# Thermal deflection of a cantilever: how does equipartition scale, and where are its limits?

## Question

I have a silicon cantilever with tip stiffness $\kappa$ = 0.1 N/m at $T$ = 300 K. Setting $\tfrac12\kappa\langle x^2\rangle=\tfrac12k_BT$ gives a thermal deflection that contains no mass. Why is that, and why does it work for a beam with many modes? What replaces it if the spring is nonlinear, the temperature is very low, or the lever is isolated? I would like the leading corrections and the crossovers.

## Answer

### The theorem

Take a classical Hamiltonian $H$ with phase-space coordinates $z_i$ (positions and momenta), and write $\partial_j=\partial/\partial z_j$. In the canonical ensemble, use $(\partial_jH)e^{-H/k_BT}=-k_BT\,\partial_je^{-H/k_BT}$ and integrate by parts over $z_j$. If the boundary term, $z_ie^{-H/k_BT}$ taken between the ends of the range of $z_j$, vanishes, then

$$\langle z_i\,\partial_jH\rangle=\delta_{ij}k_BT.\tag{1}$$

For an isolated system, let the region $H<E$ be bounded, with the surface $H=E$ as its whole boundary, and call its volume $\Omega(E)$. The microcanonical average is $\langle A\rangle=(1/\Omega')\,\partial_E\int_{H<E}A\,dz$. Since $H-E$ vanishes on the boundary, integration by parts gives

$$\int_{H<E}z_i\,\partial_j(H-E)\,dz=\delta_{ij}\int_{H<E}(E-H)\,dz.$$

The energy derivative of the right side is $\delta_{ij}\Omega$. Thus (1) holds at any system size, provided the temperature is defined by $k_BT=\Omega/\Omega'$.

If a coordinate enters $H$ through a single term $c\lvert z\rvert^n$ with $c,n>0$, then $z\,\partial H/\partial z$ is $n$ times that term. The term therefore carries the mean energy $k_BT/n$.

### Many modes, one stiffness

Describe the beam by displacements $x_i$ with potential energy $\tfrac12\sum K_{ij}x_ix_j$, where $K$ is symmetric and positive definite. Equation (1) becomes $\sum_lK_{jl}\langle x_ix_l\rangle=\delta_{ij}k_BT$, so

$$\langle x_ix_j\rangle=k_BT\,(K^{-1})_{ij}.$$

The diagonal element of $K^{-1}$ at the tip is the static deflection per unit tip force, $1/\kappa$. The root-mean-square tip deflection, with all modes included, is therefore

$$x_0=\sqrt{k_BT/\kappa},$$

and your lever has $x_0$ = 0.204 nm.

For an Euler–Bernoulli beam of length $L$, width $b$ and thickness $d$, clamped at one end, $\kappa=Ybd^3/4L^3$. Along [100] of a cubic crystal, Young's modulus is $Y=(C_{11}-C_{12})(C_{11}+2C_{12})/(C_{11}+C_{12})$. The compiled values $C_{11}$ = 165.64 GPa and $C_{12}$ = 63.94 GPa (Oses 2018) give $Y$ = 130 GPa. A model beam with assumed $L$ = 200 µm and $b$ = 20 µm then has your stiffness at $d$ = 1.07 µm. At fixed temperature and modulus, $x_0\propto L^{3/2}b^{-1/2}d^{-3/2}$.

### Dimensional analysis

For the corrections, take a model with one coordinate and a hardening spring:

$$H=\frac{p^2}{2m}+\frac{\kappa x^2}{2}+\frac{gx^4}{4},\qquad g\ge0.$$

Define $\omega=\sqrt{\kappa/m}$ and $\ell=\sqrt{\kappa/g}$, the deflection at which the cubic and linear forces are equal. The five quantities $\kappa,g,m,k_BT,\hbar$ involve three independent dimensions, which leaves two dimensionless groups:

$$\varepsilon=\frac{gk_BT}{\kappa^2}=\frac{x_0^2}{\ell^2},\qquad\theta=\frac{\hbar\omega}{k_BT},\qquad\langle x^2\rangle=x_0^2\,s(\varepsilon,\theta).$$

The mass enters through $\theta$, together with $\hbar$. A classical variance cannot contain $\hbar$, so it cannot contain the mass either.

If every length, including $\ell$, is multiplied by $\lambda$ at fixed material and temperature, then $\kappa\propto\lambda$ and $m\propto\lambda^3$. Hence $x_0\propto\lambda^{-1/2}$, $\theta\propto\lambda^{-1}$ and $\varepsilon\propto\lambda^{-3}$: on shrinking, $\varepsilon$ grows faster than $\theta$.

### Nonlinearity in the classical limit

With $u=x/x_0$, the Boltzmann weight is $\exp(-u^2/2-\varepsilon u^4/4)$. Write $M_n=\langle u^n\rangle$, so that $s=M_2$. The integration by parts behind (1), applied to $u^{n+1}$, gives

$$M_{n+2}+\varepsilon M_{n+4}=(n+1)M_n.\tag{2}$$

The case $n=0$ is equipartition itself, $s+\varepsilon M_4=1$. The mean potential energy is then

$$U=k_BT\left(\frac s2+\frac{1-s}4\right)=\frac{1+s}{4}\,k_BT.$$

The case $n=2$ gives $M_4<3s$ for $\varepsilon>0$, and therefore

$$\frac1{1+3\varepsilon}<s<1.$$

For your lever this bound guarantees $s$ > 0.99 once $\ell$ exceeds 3.51 nm.

**Small $\varepsilon$.** The Gaussian moments $M_4=3$ and $M_6=15$ start an iteration of (2). It gives $s=1-3\varepsilon$ to first order, then $M_4=3s-\varepsilon M_6=3-24\varepsilon$ to the same order, and so

$$s=1-3\varepsilon+24\varepsilon^2+O(\varepsilon^3).\tag{3}$$

**Large $\varepsilon$.** Put $v=\varepsilon^{1/4}u$, which turns the weight into $\exp(-v^4/4-v^2/2\sqrt\varepsilon)$. For the purely quartic weight, (1) gives $\langle v^4\rangle=1$, and integration gives $\langle v^2\rangle=a=2\Gamma(3/4)/\Gamma(1/4)$ = 0.676. Expanding in the quadratic term lowers $\langle v^2\rangle$ by the variance of $v^2$, which is $1-a^2$, divided by $2\sqrt\varepsilon$. Hence

$$s=\frac a{\sqrt\varepsilon}-\frac{1-a^2}{2\varepsilon}+O(\varepsilon^{-3/2}).\tag{4}$$

Thus $U$ passes from $k_BT/2$ to $k_BT/4$, the values $k_BT/n$ for $n=2$ and $n=4$.

**Crossover.** The leading terms of (3) and (4) meet at $\varepsilon=a^2$ = 0.457, where numerical integration gives $s$ = 0.594. The crossover temperature is $T_a=a^2\kappa\ell^2/k_B$. At your temperature, the crossover lies at $\ell=x_0/a$ = 0.301 nm.

The classical variance bends smoothly from the harmonic value $s=1$ to the quartic law $a/\sqrt\varepsilon$ and stays below both, as the logarithmic plot of the integrated $s$ against its only parameter $\varepsilon$ shows. The crossover is broad: where the two limits meet, $s$ is already 41% below them. The lower bound $1/(1+3\varepsilon)$ follows the curve closely at small $\varepsilon$ but falls too steeply in the quartic regime.

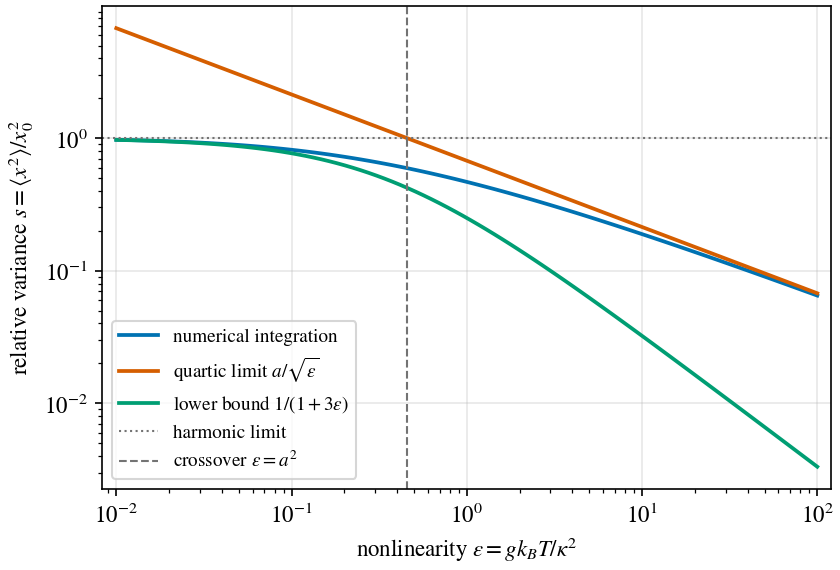

For four assumed values of $\ell$, the model gives:

| $\ell$ (nm) | $\varepsilon$ | $s$, integrated | $s$, expanded | rms deflection (nm) |
|---|---|---|---|---|
| 3 | 0.00460 | 0.987 | 0.987 from (3) | 0.202 |
| 1 | 0.0414 | 0.904 | 0.917 from (3) | 0.193 |
| 0.1 | 4.14 | 0.275 | 0.267 from (4) | 0.107 |
| 0.03 | 46.0 | 0.0940 | 0.0937 from (4) | 0.0624 |

### Low temperature

For $g=0$, the quantum level $j$ has $\langle x^2\rangle=(2j+1)x_z^2$, with $x_z^2=\hbar\omega/2\kappa$. Averaging with weights $e^{-j\theta}$ gives

$$s=\frac\theta2\coth\frac\theta2=\begin{cases}1+\theta^2/12+O(\theta^4),&\theta\ll1,\\[2pt]\tfrac12\theta\,(1+2e^{-\theta}+\dots),&\theta\gg1.\end{cases}$$

The leading terms meet at $\theta=2$, where $s$ = 1.31. The crossover temperature is $T_q=\hbar\omega/2k_B$.

With an assumed resonance frequency $\omega/2\pi$ = 30 kHz, the model has $x_z$ = 9.97 × 10⁻¹⁵ m and $T_q$ = 7.20 × 10⁻⁷ K. At your temperature $\theta$ = 4.80 × 10⁻⁹, and the relative correction $\theta^2/12$ is 1.92 × 10⁻¹⁸.

As $T\to0$, nonlinearity is measured by the temperature-independent combination $\eta=\varepsilon\theta/2=x_z^2/\ell^2$. To first order in $g$, the ground-state energy is $E_0=\hbar\omega/2+3gx_z^4/4$. Since $x_z^4\propto1/\kappa$ at fixed mass, the Hellmann–Feynman theorem gives

$$\langle x^2\rangle=2\,\frac{\partial E_0}{\partial\kappa}=x_z^2\left(1-\tfrac32\eta+O(\eta^2)\right).$$

### An isolated lever

Let $x$ belong to one of $N$ classical harmonic oscillators, distributed microcanonically at total energy $E$. Then $\Omega\propto E^N$ and $k_BT=E/N$, and (1) gives $\langle x^2\rangle=x_0^2$ for every $N$. A temperature defined instead from the entropy $k_B\ln\Omega'$ would be larger by the factor $N/(N-1)$ for $N>1$.

The size shows in the shape of the distribution. The density of states of the other $2N-1$ quadratic terms gives $x$ a probability density proportional to $(E-\kappa x^2/2)^{N-3/2}$, whose moments satisfy

$$\frac{\langle x^4\rangle}{\langle x^2\rangle^2}=\frac{3N}{N+1}=3-\frac3N+O(N^{-2}).$$

This ratio is $3/2$ for one oscillator and is halfway to the Gaussian value 3 at $N=3$.

### The three temperature regimes

Return to the one-coordinate model in a heat bath. Its crossovers obey $T_a/T_q=a^2/\eta$, so a classical harmonic window exists when $\eta\ll1$. Above that window, the quantum parameter is the combination free of $\kappa$, namely $\theta\varepsilon^{1/4}=2\eta\,\varepsilon^{-3/4}$. It falls with rising temperature, so the quartic regime is classical too.

| Range | Leading $\langle x^2\rangle$ | Scaling of rms deflection |
|---|---|---|
| $T\ll T_q$ | $\hbar\omega/2\kappa$ | $T^0$ |
| $T_q\ll T\ll T_a$ | $k_BT/\kappa$ | $T^{1/2}$ |
| $T\gg T_a$ | $a\sqrt{k_BT/g}$ | $T^{1/4}$ |

With the assumed frequency and $\ell$ = 1 nm, the model has $\eta$ = 9.94 × 10⁻¹¹ and $T_a$ = 3310 K. At 300 K it lies between the two crossovers, and the quartic term lowers its rms deflection from 0.204 nm to 0.193 nm.